# Why does the zero line have a temperature of maximum strength?

> *My vibration has $\hbar\omega = 40$ meV and Huang-Rhys factor $S = 2.3$. Can I tell from these curves whether warming strengthens the line with no net change of quanta, and up to what temperature?*

Yes. Follow the thin solid black curve and compare it with the horizontal line. While the curve is above, the line's weight $W_0$ grows with the mean occupation $\bar n$, and so with temperature. Your answer is the temperature under the dot where they cross.

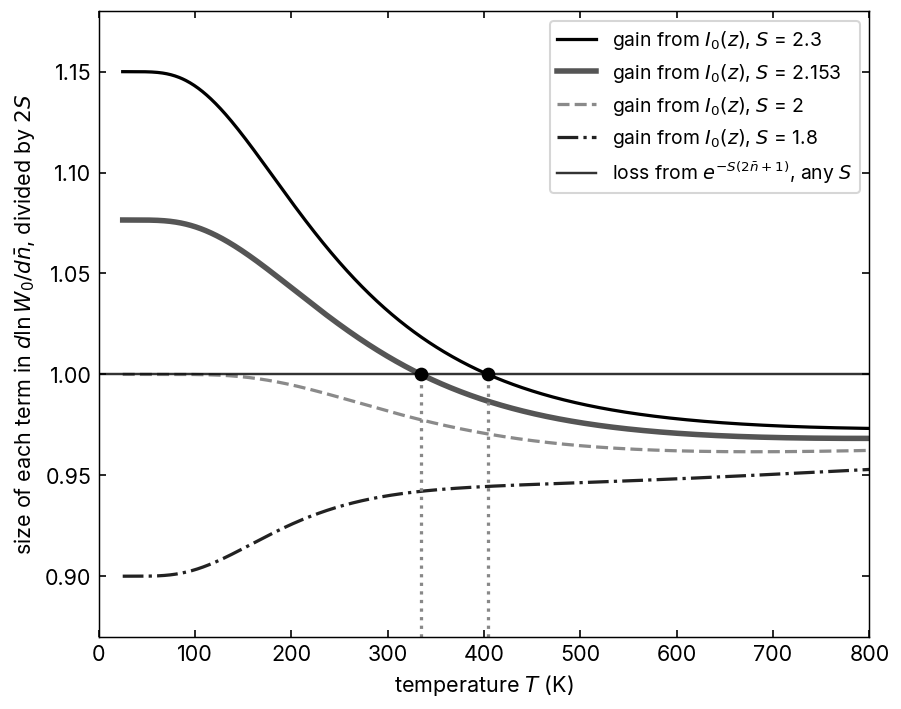

## Why the maximum exists

Look at the cold end. Your curve starts 0.15 above the horizontal line. Undo the division by $2S$: $0.15 \times 4.6 = 0.69$. That is the fractional advantage of the $1\to1$ transition over $0\to0$, because for equal-frequency harmonic wells

$$F_{11}/F_{00} = (1-S)^2 = 1.69.$$

The first quantum of heat therefore moves population into a level with a stronger zero line. Further heating fills levels without that advantage: the same ratio is 0.91 for $2\to2$ and almost zero for $3\to3$. Gain turns into loss, and $W_0$ peaks.

## Why it vanishes at $S = 2$

Now follow the dashed curve. It starts level with the horizontal line and stays there remarkably long. At $S=2$, both $1\to1$ and $2\to2$ are exactly as strong as $0\to0$, so moving population among these three levels changes nothing. The drop waits for $n=3$, whose ratio is only $1/9$.

For $S=1.8$ the curve climbs, yet the line weakens throughout the plotted range. The side of the horizontal line decides, not the slope.

For another mode energy at the same $S$, scale the crossing temperature in proportion to $\hbar\omega$: a 20 meV mode peaks at half the temperature you read here. This holds for a single mode with a coordinate-independent transition dipole.